Lanczos without reorthogonalization, double precision, random start vector, on a six-site Hubbard chain (dimension 400). I'm comparing the true overlaps $\omega_{jk}=q_j^Tq_k$ of the stored vectors with Simon's recurrence, which never sees the vectors. It uses only the tridiagonal coefficients, plus a source of size $\varepsilon\|A\|$ ($\varepsilon$ machine epsilon, $A$ the Hamiltonian) in place of each unknown rounding error, signed to enlarge the entry.

In (a) the dashed curve sits about two decades too high, yet climbs parallel to the green one. Odd: I expected pessimism injected at every step to compound.

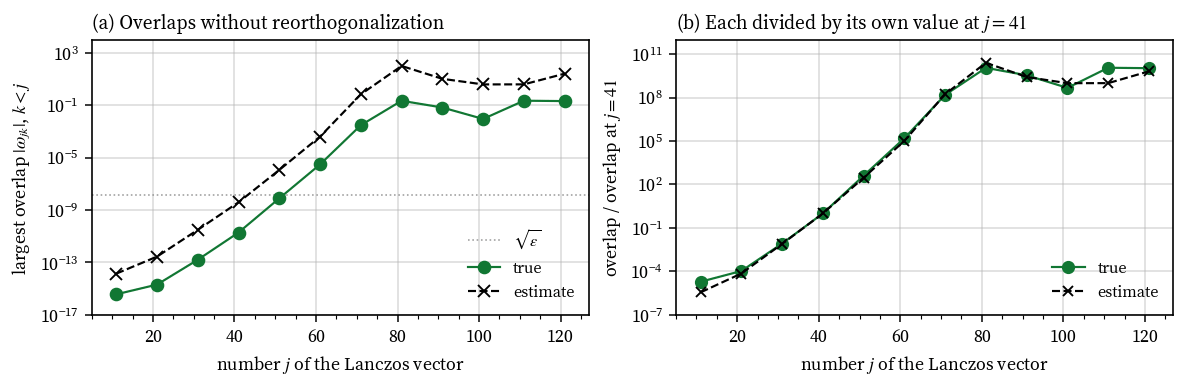

Test: an excess growth of only 10% per step would widen the gap by $1.1^{40}\approx45$ between $j=31$ and $j=71$. In (b) the curves are forced to meet only at $j=41$, yet the markers nearly coincide at both 31 and 71. No compounding on that scale.

The reason must be the shared tridiagonal matrix. Along each Ritz vector, the new overlap is a rounding-level numerator divided by that pair's residual. Truth and estimate have the same shrinking residual and differ only in the numerator. So the wrong source costs a prefactor and leaves the growth rate alone.

Then the vertical gap should convert into a warning time. From (a), the gap at $j=41$ is about 200, and green rises about 400-fold by $j=51$:

$$10\,\frac{\ln 200}{\ln 400}\approx 9\ \text{steps}.$$

The step-by-step record has the estimate passing $\sqrt\varepsilon$ at $q_{44}$ and the truth at $q_{53}$. Nine.

Two cautions. The nine steps are no guarantee: the prefactor changes with the start vector, and the estimate is not a bound. And (b) flatters the estimate at late $j$. Back in (a), it reads about $10^2$ at $j=81$, impossible for the inner product of two unit vectors. By then only the green curve means anything.